## Appendix: Branch of the solid-angle phase

**Conventions.** Unit vectors $\mathbf n_i$ define spin-½ projectors $P_i=|\mathbf n_i\rangle\langle\mathbf n_i|=(1+\mathbf n_i\cdot\boldsymbol\sigma)/2$. Write

$$\chi=\mathbf n_1\cdot(\mathbf n_2\times\mathbf n_3),\qquad D=1+\mathbf n_1\cdot\mathbf n_2+\mathbf n_2\cdot\mathbf n_3+\mathbf n_3\cdot\mathbf n_1 .$$

The triangle has minor-arc sides and $\chi\neq0$. Its signed solid angle $\Omega$ has the sign of $\chi$.

The model triangle has three classical moments at an assumed polar angle $\theta=80^\circ$ and azimuths $0,\,2\pi/3,\,4\pi/3$. Hence

$$D=4-\tfrac92\sin^2\theta=−0.364,\qquad \chi=\tfrac{3\sqrt3}{2}\cos\theta\sin^2\theta=0.438.$$

### Wrong attempt

**This calculation is wrong.** From $\mathrm{tr}(P_1P_2P_3)=(D+i\chi)/4$ with phase $\varphi=\Omega/2$,

$$\varphi_w=\arctan(\chi/D)=−0.876\ \text{rad},\qquad \Omega_w=−1.75\ \text{sr (wrong)}.$$

### Symptom

$\Omega_w$ is negative although $\chi>0$. Moreover $\cos\varphi_w>0$, whereas $D<0$.

### Faulty line

The line $\varphi_w=\arctan(\chi/D)$ is at fault. The ratio is unchanged when $D$ and $\chi$ both change sign, and the principal arctangent selects a positive cosine. For $|\Omega|>\pi$ the cosine of $\Omega/2$ is negative.

### Mended derivation

Pauli-matrix multiplication gives

$$\mathrm{tr}(P_1P_2P_3)=\langle\mathbf n_1|\mathbf n_2\rangle\langle\mathbf n_2|\mathbf n_3\rangle\langle\mathbf n_3|\mathbf n_1\rangle=\frac{D+i\chi}{4}.$$

For a small triangle $\mathbf n,\mathbf n+\mathbf u,\mathbf n+\mathbf v$, $D\to4$, so the phase tends to $\mathbf n\cdot(\mathbf u\times\mathbf v)/4$, half the signed area.

Now subdivide a finite triangle. Each interior edge is traversed both ways and contributes a positive factor $|\langle\mathbf m|\mathbf m'\rangle|^2$. A point $\mathbf m$ on an outer edge, at angles $\alpha,\beta$ from its ends, gives

$$\mathrm{tr}(P_iP_mP_j)=\cos\tfrac\alpha2\cos\tfrac\beta2\cos\tfrac{\alpha+\beta}2>0,$$

since $\alpha+\beta<\pi$. The small phases therefore add to $\varphi=\Omega/2$ modulo $2\pi$. The triangle lies in an open hemisphere, so $|\Omega|<2\pi$ and

$$\Omega=2\arg(D+i\chi),\qquad -\pi<\arg<\pi .$$

For $D<0<\chi$ this means $\varphi=\pi+\arctan(\chi/D)$. Here $\varphi=2.27$ rad and $\Omega=4.53$ sr.

For a smooth $\mathbf n(x,y)$, two small triangles form a cell of phase $\tfrac12\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)\,dx\,dy$. With the Berry phase defined as minus the phase of the overlap product, the curvature is $-\tfrac12\mathbf n\cdot(\partial_x\mathbf n\times\partial_y\mathbf n)$.

### Size of the error

The solid angle is wrong by $2\pi$ and the loop phase by $\pi$. Let the model's chiral Hall contribution be $\kappa\,\mathrm{Im}\,\mathrm{tr}(P_1P_2P_3)$, with $\kappa$ assumed independent of the phase. Rebuilding the trace from its modulus and $\varphi_w$ reverses this contribution: the error is twice its magnitude.

The correct and wrong solid angles coincide up to $\theta=70.5^\circ$, where $D$ changes sign; beyond it the wrong one lies lower by $2\pi$. Both are plotted for the model triangle against the polar angle $\theta$, with the three azimuths held fixed. The correct $\Omega$ passes smoothly through $\pi$ at this angle, while the arctangent jumps to negative values.

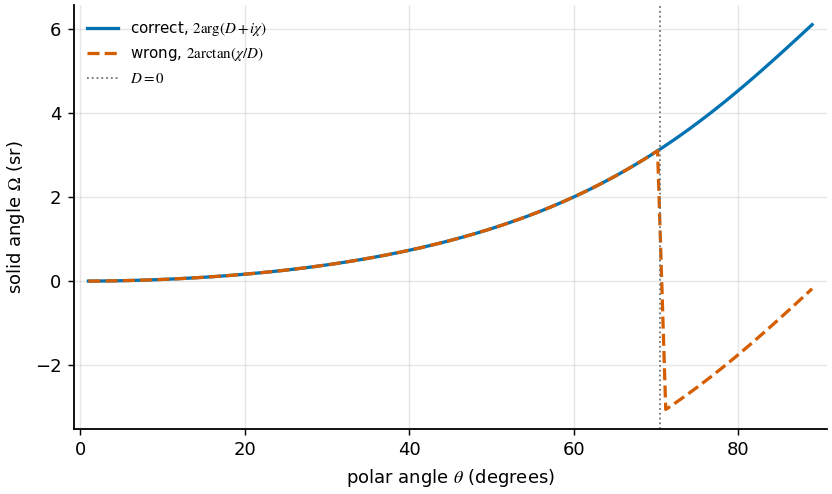

For an electron with spin locked to the local moment, $H_{ij}=-t\langle\mathbf n_i|\mathbf n_j\rangle$. Since $\mathrm{tr}(P_iP_j)=\cos^2(\theta_{ij}/2)$, with $\theta_{ij}$ the angle between the moments, the hopping magnitude is $\tau=t\cos(\theta_{ij}/2)$. Spreading the loop phase equally over three bonds gives

$$E_m=-2\tau\cos\frac{\varphi+2\pi m}{3},\qquad m=0,\pm1,$$

with the minimum at $m=0$ for $|\varphi|<\pi$. At an assumed $t=100$ meV, the correct ground energy is $-76.0$ meV. The wrong branch gives $-100$ meV, too low by $24.0$ meV.